# How many k-points?

A model metallic armchair nanotube has two bands that cross at the Fermi level. In static linear response, electrons near the crossing soften an optical phonon, and more so as they get colder. Panel (a) shows this static phonon energy, with round model parameters, on two uniform k-grids that include $k=0$. The number of k-points $N$ along the tube axis has been left off.

**Task.** Decide from the shapes in (a) whether either $N$ is divisible by 3. Then find both numbers.

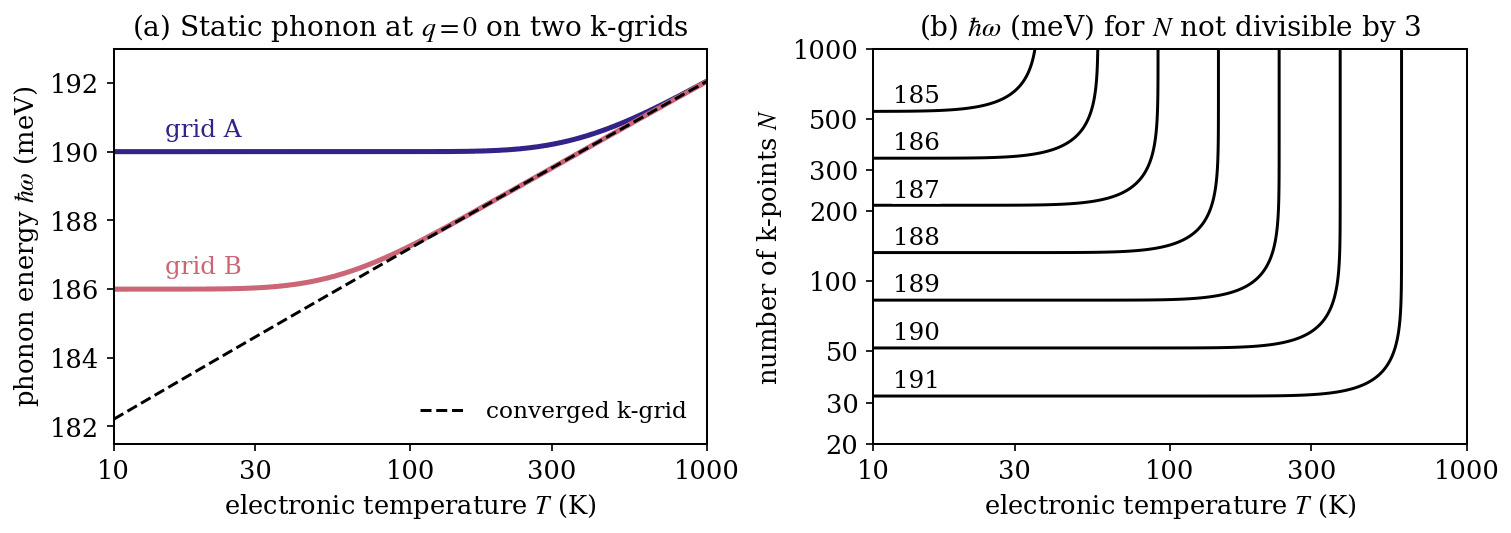

**Line of reasoning**

1. **Which side of the dashed line?** The crossing lies two thirds of a reciprocal-lattice period from $k=0$. If $N$ were divisible by 3, a k-point would sit exactly on it. Its contribution grows as $1/T$, so on cooling the curve would plunge below the converged one. Both coloured curves level off above it, so neither $N$ is divisible by 3, and the map in (b) applies.

2. **What sets the plateau?** Once the thermal energy $k_BT$ is small compared with the energy spacing of the grid near the crossing, further cooling changes nothing: no k-point is close enough to notice. The plateau height therefore encodes the spacing, and so $N$.

3. **Read the map.** Take each plateau energy from (a), find the contour with that label in (b), and follow it to the left edge. Grid A has about 50 points (51 is ruled out by step 1), grid B about 340.

4. **Check without the map.** Extend each plateau in (a) to the right until it meets the dashed line. The temperature there is proportional to the grid spacing, hence to $1/N$. The two meeting points should differ by a factor of 6 to 7, with grid A at the hotter one.

**What the flat parts teach.** There the result is insensitive to electronic temperature, which here is also the smearing width. That stability marks a grid too coarse for the temperature, not a converged phonon.